Phase leakage of the Faraday voltage in AC Hall measurements

A film that carries a direct current in a sinusoidal magnetic field delivers two voltages at the field frequency to an instrument connected to its Hall contacts. The Hall voltage follows the field. The Faraday voltage follows the time derivative of the flux through the measuring circuit. The two are a quarter period apart, so a lock-in amplifier whose reference is in phase with the field separates them, whereas a phase error mixes part of the Faraday voltage into the Hall channel. To find the resulting error we need the electric field in the film, the voltage at the instrument, and the projection of that voltage on the reference.

1. Premises and conventions

We use SI units and right-handed axes x, y, z. The elementary charge e is positive.

(a) Geometry. The film is a homogeneous strip of thickness d and width w, treated as a two-dimensional conductor that occupies −w/2 ≤ y ≤ w/2 in the plane z = 0. Its sheet current density K is the current per unit width. The strip is modelled as infinitely long, with K independent of x. A source holds the total current at a constant value I ≠ 0, counted positive along +x.

(b) Magnetic field. Over the film the field is uniform and directed along z, with the component

B(t) = B₀ cos ωt,   (1)

where B₀ and ω are positive. Elsewhere the field is the same function of time multiplied by a fixed spatial pattern. The magnetic field of the currents in the film and leads is left out of the model, and all conductors are at rest.

(c) Conduction. The response of the film is local, instantaneous, isotropic in the plane and linear in the current:

E_x = R_s K_x − R_Hs B K_y,
E_y = R_s K_y + R_Hs B K_x.   (2)

The sheet resistance R_s > 0 and the sheet Hall coefficient R_Hs ≠ 0 are constants. The bulk Hall coefficient is R_Hs d, and the Hall mobility is defined as μ_H = |R_Hs|/R_s.

(d) Quasi-stationary flow. The currents that build up surface charges are left out. Hence ∂K_x/∂x + ∂K_y/∂y = 0, and no current crosses the edges of the strip.

(e) Measuring circuit. Two point contacts lie on opposite edges, P at (x, y) = (0, −w/2) and Q at (ℓ, w/2), so that ℓ is their misalignment. Leads join P to the positive and Q to the negative terminal of a voltmeter that draws no current. Its reading V is the line integral of the electric field along a fixed path through the instrument, from the positive to the negative terminal.

(f) Detection. The lock-in multiplies V by a reference cos(ωt + δ) and averages over a whole number of periods. The phase error δ is constant, is positive when the reference leads the field, and satisfies |δ| < π/2.

The sign convention in (2) can be tied to a carrier model. Let electrons of density n and mobility μ drift with the velocity v = −μ(E + v × B), so that K = −e n d v. Solving the first relation for the electric field gives E = −v/μ − v × B, and eliminating v gives

E = K/(e n μ d) + (K × B)/(e n d).

The x and y components of K × B are K_y B and −K_x B. Comparison with (2) then yields

R_s = 1/(e n μ d),   R_Hs = −1/(e n d),   μ_H = μ.   (3)

Electron conduction thus corresponds to negative R_Hs. The derivation that follows rests on (2); we use (3) when converting a Hall coefficient into a density.

2. Current and electric field in the strip

Since K does not depend on x, premise (d) reduces to ∂K_y/∂y = 0. The component K_y vanishes at the edges, so it vanishes across the whole width. Equation (2) becomes

E_x = R_s K_x,   E_y = R_Hs B K_x.   (4)

The z component of Faraday's law is

∂E_y/∂x − ∂E_x/∂y = −dB/dt.

Its first term is zero, because E_y is independent of x by (4). What remains is R_s ∂K_x/∂y = dB/dt, so K_x is linear in y. The constant of integration is fixed by requiring that the integral of K_x over the width be I:

K_x = I/w + (y/R_s) dB/dt.   (5)

The first term is the imposed current. The second is the eddy current, which flows in opposite directions in the two halves of the strip and carries no net current. Being odd in y, it also drops out of the integral of the transverse field:

∫ E_y dy = R_Hs B ∫ K_x dy = I R_Hs B,   (6)

where both integrals run from −w/2 to w/2.

Now choose a path from P to Q in three straight pieces: along y from P to the centre line, along the centre line from x = 0 to x = ℓ, and along y to Q. Because E_y is independent of x, the two transverse pieces together give the integral (6). On the centre line the eddy term of (5) is zero, so E_x = R_s I/w there. The line integral through the film is therefore

∫(P→Q) E·dl = I R_Hs B(t) + V₀,   V₀ = I R_s ℓ/w.   (7)

The misalignment voltage V₀ is constant in time.

3. The voltage at the instrument

Complete the path to a closed contour C. It runs from P through the film to Q, along the lead to the negative terminal, through the instrument to the positive terminal, and along the other lead back to P. The leads are conductors that carry no current, so the electric field in them is zero. The instrument is crossed against the direction that defines V, and contributes −V. Faraday's law for the stationary contour reads

∫(P→Q) E·dl − V = −dΦ/dt,   (8)

where Φ is the flux through C, with the normal chosen by the right-hand rule.

By premise (b) the flux is proportional to B(t), and we write

Φ = A B(t).   (9)

This defines the pickup area A, a constant that carries a sign. If the field is uniform over the whole circuit, A is the area enclosed by the projection of C on the xy plane. Parts encircled counterclockwise, as seen from +z, count as positive, and parts encircled clockwise count as negative.

Inserting (7) and (9) in (8) gives

V(t) = V₀ + I R_Hs B(t) + A dB/dt.   (10)

The area A refers to the path chosen through the film, but V does not depend on that choice, since the field given by (4) and (5) obeys Faraday's law. For example, move the longitudinal piece from the centre line to the edge y = w/2. By (5) the line integral through the film gains (ℓw/2) dB/dt. The contour gains a rectangle encircled clockwise for positive ℓ, so A changes by −ℓw/2, and the two changes cancel in (10).

With the field (1), equation (10) becomes

V(t) = V₀ + V_H cos ωt − V_F sin ωt,   (11)

with the signed amplitudes

V_H = I R_Hs B₀,   V_F = ωA B₀.   (12)

Since −sin ωt = cos(ωt + π/2), the Faraday term is in quadrature with the Hall term, and it leads the field by a quarter period when A is positive. The ratio of the amplitudes is the dimensionless number

κ = V_F/V_H = ωA/(I R_Hs).   (13)

4. Phase-sensitive detection

Let ⟨…⟩ denote the time average over a whole number of periods 2π/ω. We define the in-phase and quadrature outputs as

X = 2⟨V(t) cos(ωt + δ)⟩,   Y = −2⟨V(t) sin(ωt + δ)⟩.   (14)

The factor 2 makes them peak amplitudes. A root-mean-square convention would divide both by √2 and leave their ratios unchanged.

A sinusoid of frequency ω or 2ω averages to zero over such an interval. The identities cos²ωt = (1 + cos 2ωt)/2, sin²ωt = (1 − cos 2ωt)/2 and sin ωt cos ωt = (sin 2ωt)/2 therefore give

⟨cos²ωt⟩ = ⟨sin²ωt⟩ = 1/2,   ⟨sin ωt cos ωt⟩ = 0.   (15)

The constant V₀ is multiplied by a sinusoid in (14) and drops out of both outputs. For the other terms, expand the references:

cos(ωt + δ) = cos ωt cos δ − sin ωt sin δ,
sin(ωt + δ) = sin ωt cos δ + cos ωt sin δ.

Multiplying by (11) and discarding the mixed products by (15), we obtain

X = 2V_H cos δ ⟨cos²ωt⟩ + 2V_F sin δ ⟨sin²ωt⟩,
Y = −2V_H sin δ ⟨cos²ωt⟩ + 2V_F cos δ ⟨sin²ωt⟩,

that is,

X = V_H cos δ + V_F sin δ,
Y = −V_H sin δ + V_F cos δ.   (16)

The two lines combine into

X + iY = (V_H + iV_F) exp(−iδ).   (17)

A phase error thus rotates the pair of amplitudes through the angle −δ. At δ = 0 the output X is the Hall amplitude and Y is the Faraday amplitude. At other phases X contains the term V_F sin δ, which we call the leakage.

5. The error of the Hall coefficient

If X is taken to be the Hall amplitude, the apparent sheet Hall coefficient is R_app = X/(I B₀). By (12), (13) and (16),

R_app = R_Hs (cos δ + κ sin δ) = R_Hs cos δ (1 + κ tan δ).   (18)

The phase error acts in two ways. It reduces the Hall signal by the factor cos δ, which is present even without a pickup loop, and it adds the leakage. We define the relative leakage error ε_L as the leakage divided by the Hall contribution to the same output:

ε_L = V_F sin δ/(V_H cos δ) = κ tan δ.   (19)

Its magnitude is

|ε_L| = ω |A| |tan δ| / (|I| |R_Hs|).   (20)

This is the phase-leakage formula. It holds under premises (a) to (f), with no requirement that δ or κ be small.

The total relative error, referred to the true coefficient, is ε = R_app/R_Hs − 1. From (18),

ε = κ sin δ − (1 − cos δ).   (21)

The two measures are related by 1 + ε = (1 + ε_L) cos δ. Subtracting 1 + ε_L from both sides gives

ε − ε_L = −(1 − cos δ)(1 + ε_L).   (22)

At fixed κ this difference is of second order in δ, and both errors equal κδ to first order, with δ in radians. The leakage term of (21) is odd in δ and the projection term is even. For κ ≠ 0 and δ ≠ 0, the half-angle identity (1 − cos δ)/sin δ = tan(δ/2) shows that the ratio of their magnitudes, projection to leakage, is |tan(δ/2)|/|κ|. The leakage is the larger of the two when |κ| exceeds |tan(δ/2)|.

For the electron model (3), the density is inferred as 1/(e d |R_app|) and the mobility as |R_app|/R_s. If d and R_s are known and 1 + ε is positive, the apparent values are

n_app = n/(1 + ε),   μ_app = μ (1 + ε).   (23)

Their product is nμ, so agreement with the measured sheet resistance is no check on the phase error.

6. Consequences

Dependence on field and current. The amplitude B₀ cancels from (13). A stronger field therefore leaves the relative error unchanged, and X is proportional to B₀ whatever share of it is leakage. At fixed δ, the error (20) is proportional to the frequency and to the pickup area, and inversely proportional to the current. Let U = |I| R_s be the voltage drop along a length w of the centre line. Then |I R_Hs| = μ_H U, and

|ε_L| = ω |A| |tan δ| / (μ_H U).   (24)

At a given voltage drop, frequency, area and phase error, the leakage error is inversely proportional to the Hall mobility.

Phase tolerance. Suppose that |ε_L| must not exceed a chosen limit ε_max, and that κ ≠ 0. The tangent increases with its argument on the interval allowed by (f), so the requirement is equivalent to

|δ| ≤ δ_max = arctan(ε_max/|κ|).   (25)

Wrong sign. Since cos δ is positive, (18) shows that R_app and R_Hs have opposite signs when κ tan δ < −1. The output X passes through zero at

δ₀ = −arctan(1/κ).   (26)

For a phase error of the same sign as δ₀ and of greater magnitude, an electron conductor gives a positive apparent Hall coefficient.

Nulling the quadrature output. By (16), Y vanishes when tan δ = κ. At that phase cos δ = 1/√(1 + κ²), and (18) gives

X = V_H √(1 + κ²).   (27)

Adjusting the reference to null Y therefore overestimates the magnitude of the Hall amplitude by the factor √(1 + κ²). The same factor appears if the modulus of the outputs is read, because (17) gives X² + Y² = V_H² + V_F² at every phase.

Phase error from a filter. Let the voltage pass through a first-order low-pass filter of time constant τ before it reaches the multiplier, the filter being buffered so that premise (e) still holds. Its output V_out obeys τ dV_out/dt + V_out = V. Substitution verifies the periodic solution

V_out = V₀ + cos θ [V_H cos(ωt − θ) − V_F sin(ωt − θ)],   tan θ = ωτ.

Delaying the signal by the phase θ has the same effect on the averages (14) as advancing the reference by θ. With the reference itself in phase with the field, (16) therefore applies with δ = θ and a common factor cos θ. That factor cancels in the ratio (19), leaving

ε_L = κωτ = ω²Aτ/(I R_Hs).   (28)

When the phase error comes from such a filter, the leakage error grows as the square of the frequency.

7. Separation by current reversal

By (12), V_H changes sign with the current and V_F does not. Take steady readings X₊, Y₊ at the current I and X₋, Y₋ at the current −I, with ω, B₀, A and δ unchanged. Let V_H and κ keep their values for the current I. The half differences and half sums of (16) are

X_odd = (X₊ − X₋)/2 = V_H cos δ,
X_even = (X₊ + X₋)/2 = V_F sin δ,
Y_odd = (Y₊ − Y₋)/2 = −V_H sin δ,
Y_even = (Y₊ + Y₋)/2 = V_F cos δ.   (29)

The half difference X_odd is free of leakage, and its relative error is cos δ − 1. The ratio X_even/X_odd equals ε_L, so the two readings measure the leakage error itself. They also determine the phase error and the Hall amplitude:

tan δ = −Y_odd/X_odd,   V_H = X_odd cos δ − Y_odd sin δ.   (30)

The first relation fixes δ uniquely within |δ| < π/2. The second follows from cos²δ + sin²δ = 1.

The cancellation in X_odd used the same phase for both readings. Suppose instead that the phase error is δ + η during the first and δ − η during the second, both within the range allowed by (f). Then

X_odd = (V_H/2)[cos(δ + η) + cos(δ − η)] + (V_F/2)[sin(δ + η) − sin(δ − η)].

The first bracket equals 2 cos δ cos η and the second equals 2 cos δ sin η. Hence

X_odd = V_H cos δ cos η (1 + κ tan η).   (31)

The relative leakage that survives the reversal is κ tan η. It has the form of (19), with the phase error replaced by half its change between the two readings.

8. Numerical illustration: an amorphous InGaZnO film at 1 Hz

We represent an amorphous InGaZnO film by the electron model (3), with an assumed thickness d = 50 nm, an assumed density n = 1.0 × 10¹⁹ cm⁻³ and an assumed mobility μ = 10 cm²/(V s). For the circuit we assume a pickup area A = +1 cm², a misalignment ℓ/w = 0.01 and a phase error δ = +0.03 rad, which is 1.72°. The results belong to this model and are not measured properties of the material. The current is I = 10 μA, the field amplitude is B₀ = 0.1 T, and the frequency is ω/(2π) = 1 Hz.

Equation (3) gives R_s = 1.25 × 10⁴ Ω and R_Hs = −12.5 m²/C. The misalignment voltage in (7) is V₀ = 1.25 mV, and the averaging removes it. The two amplitudes (12) are

V_H = −12.48 μV,   V_F = 62.83 μV,

so κ = −5.03. The Faraday amplitude is larger in magnitude than the Hall amplitude.

The in-phase output (16) consists of the Hall contribution V_H cos δ = −12.48 μV and the leakage V_F sin δ = 1.88 μV. Their sum is X = −10.59 μV. The relative leakage error (19) and the total error (21) are

ε_L = −15.10 %,   ε = −15.14 %.

By (23), the apparent density is 1.18 × 10¹⁹ cm⁻³ and the apparent mobility is 8.49 cm²/(V s).

To keep |ε_L| within 1 % at this current, (25) requires |δ| ≤ 0.114°. At the assumed phase error, (20) sets a minimum current of 151 μA for the same limit. According to (26), the output passes through zero at δ₀ = 11.2°, beyond which the model film would appear to conduct by holes. Nulling the quadrature output would, by (27), overestimate the magnitude of the Hall coefficient by a factor of 5.13.

With the current reversed, the output is X₋ = 14.36 μV. The half difference (29) is X_odd = −12.48 μV, whose relative error is cos δ − 1 = −0.045 %. If the phase instead differs between the two readings by an assumed 2η = 0.002 rad, the surviving leakage in (31) is κ tan η = −0.50 %, which lies within the chosen limit.

Opposite slopes at δ = 0 distinguish the two directions of the 10 μA current in the plot of R_app/R_Hs from (18) against the phase error, drawn for A = +1 cm² and ω/(2π) = 1 Hz. The apparent coefficient changes sign at δ₀ = 0.196 rad for the positive current and at −δ₀ for the negative one, whereas at 100 μA it keeps its sign over the range shown. The half difference X_odd/V_H = cos δ, taken with the same phase for both readings, is the mean of the two steep curves and departs from 1 only in second order.

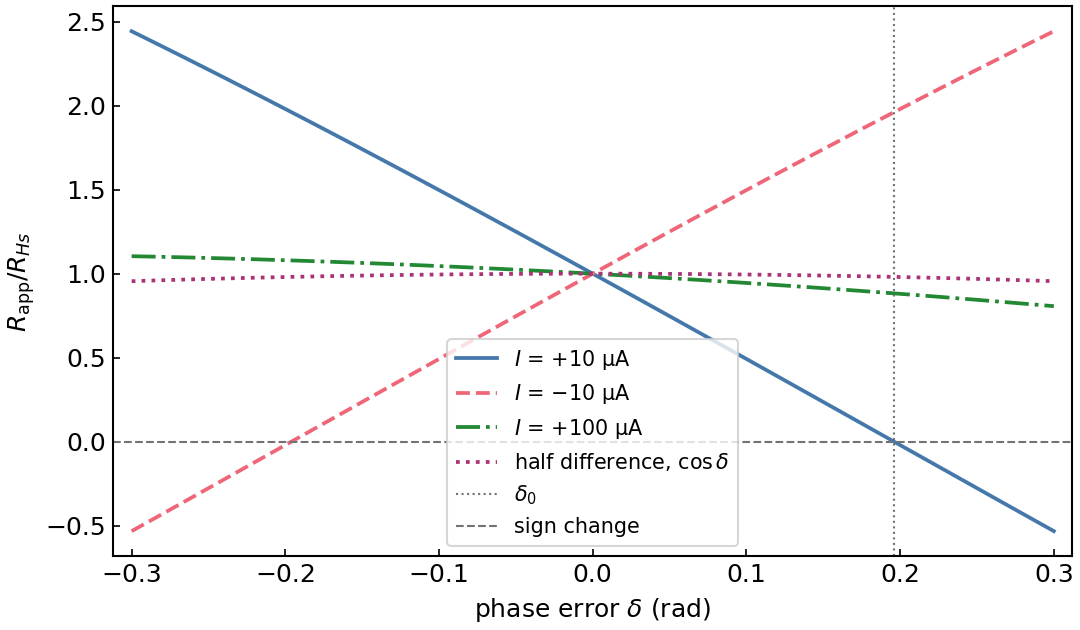

